# Hydrogen demand for stripping a dichalcogenide film

## Balance

Take ideal gases, uniform temperature $T$ and pure solids M and MX₂. Until the pressure section, the gas contains H₂ and H₂X alone. For MX₂ + 2 H₂ = M + 2 H₂X, the equilibrium ratio $p_{\mathrm{H_2X}}/p_{\mathrm{H_2}}$ is

$$r=\exp(-\Delta G^\circ/2RT),\qquad \Delta G^\circ=\Delta H^\circ-T\Delta S^\circ .$$

Feed $n$ moles of H₂ carrying $r_0n$ moles of H₂X. Reducing $\xi$ moles of film gives the outlet ratio $(r_0n+2\xi)/(n-2\xi)$, which reduction cannot raise above $r$. For $r_0<r$,

$$\frac n\xi\ge N=\frac{2(1+r)}{r-r_0}.$$

Pure hydrogen gives $N_0=2(1+1/r)$. For $r_0\ge r$ no flow strips the film.

## Dimensionless groups

The reaction conserves gas moles, so pressure cancels. Two groups remain, $r$ and the feed saturation $s=r_0/r$:

$$N=\frac{N_0}{1-s}.$$

- **$r\ll1$:** dilution dominates; $N_0\simeq2/r$, with relative correction $r$.
- **$r\gg1$:** stoichiometry dominates; $N_0\simeq2$, with relative correction $1/r$. The crossover is $r=1$.
- **$s\ll1$:** $N=N_0(1+s+\dots)$.
- **$s\to1$:** $N$ diverges. The crossover $s=1/2$ doubles the demand.

## Temperature

For constant, positive $\Delta H^\circ$ and $\Delta S^\circ$, a ratio $r\le1$ is reached at

$$T(r)=\frac{\Delta H^\circ}{\Delta S^\circ-2R\ln r}.$$

With $r_0<1$, stripping requires $T>T_0=T(r_0)$. Write $r=r_0e^u$, where $u=(\Delta H^\circ/2R)(1/T_0-1/T)$. Expanding,

$$N=\frac{2(1+r_0)}{r_0u}-\frac{1-r_0}{r_0}+O(u),$$

so $N\propto1/(T-T_0)$ near threshold.

## Flow

Assume steady plug flow, of total molar rate $J$, over film area $A$. Let unit area release H₂X at the rate $k(y_e-y)$, with $y$ its mole fraction and $y_e=r/(1+r)$. The deficit $y_e-y$ falls along the film by $e^{-D}$, where $D=kA/J$. Hence

$$n/\xi=N/(1-e^{-D}).$$

- **$D\gg1$:** supply limits; $n/\xi\simeq N(1+e^{-D})$.
- **$D\ll1$:** kinetics limits; $n/\xi\simeq N(1/D+1/2)$.

The leading terms cross at $D=1$.

## Pressure

Now admit X₂ vapour through H₂X = H₂ + ½ X₂, with constant $K_d$ at standard pressure $p^\circ$. An equilibrated outlet has $p_{\mathrm{X_2}}=p^\circ(K_dr)^2$. There X₂ carries $\epsilon=2K_d^2rp^\circ/p_{\mathrm{H_2}}$ times as much X as H₂X does. Hydrogen conservation leaves $n(1+r_0)/(1+r)$ moles of H₂, so the X balance reads

$$2\xi=nr(1+\epsilon)\frac{1+r_0}{1+r}-nr_0 .$$

Therefore

$$\frac n\xi=\frac N{1+\eta},\qquad \eta=\frac{p^*}{p_{\mathrm{H_2}}},\qquad p^*=\frac{2K_d^2r(1+r_0)}{1-s}\,p^\circ .$$

- **$\eta\ll1$:** $n/\xi\simeq N(1-\eta)$.
- **$\eta\gg1$:** evaporation dominates; $n/\xi\simeq(N/\eta)(1-1/\eta)$.

The crossover is at the outlet hydrogen pressure $p^*$.

## Numbers for a WS₂ model

Take 1000 K, a feed with 10 ppm H₂S by mole, and an outlet hydrogen pressure of 1000 Pa. Assume $\Delta H^\circ=$ 200 kJ/mol, $\Delta S^\circ=$ 90 J/(mol K) and $K_d=$ 0.01, with $p^\circ=$ 100000 Pa. The results belong to this model.

| Quantity | Value |
|---|---|
| $r$ | 0.00134 |
| $s$ | 0.00746 |
| $N_0$ | 1494 |
| $N$ | 1506 |
| Threshold $T_0$ | 711 K |
| Temperature for $s=1/2$ | 741 K |
| Temperature for $r=1$ | 2222 K |
| $p^*$ | 0.0270 Pa |
| $\eta$ | 2.70 × 10⁻⁵ |

Thus $r$, $s$ and $\eta$ are small: dilution sets the demand, and the feed's H₂S raises it by 0.752 %.

The demand $N$ falls as $1/(T-T_0)$ just above threshold, joins the pure-hydrogen curve $N_0$ beyond $s=1/2$, at $T-T_0=$ 30 K, and levels off toward the stoichiometric value 2 around $r=1$. The curves show the model against $T-T_0$, with $T_0=$ 711 K for the 10 ppm feed, $\Delta H^\circ$ and $\Delta S^\circ$ held at their assumed values, and X₂ vapour neglected.

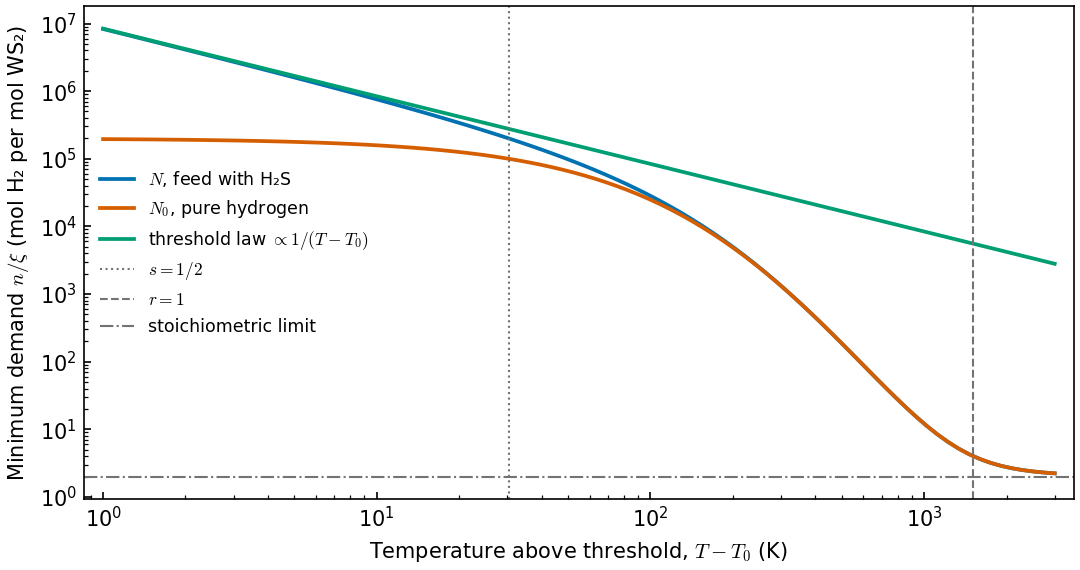

The compiled lattice constants of 2H-WS₂ at 300 K are $a=$ 3.153 Å and $c=$ 12.323 Å (arXiv:1605.07067). With two formula units per hexagonal cell, a thickness $d$ holds $\Gamma=4d/(\sqrt3\,a^2cN_A)$ moles per area. For $d=$ 5 nm at that temperature, $\Gamma=$ 1.57 × 10⁻⁴ mol/m². The model's minimum hydrogen demand, linear in $d$, is $N\Gamma=$ 0.236 mol/m².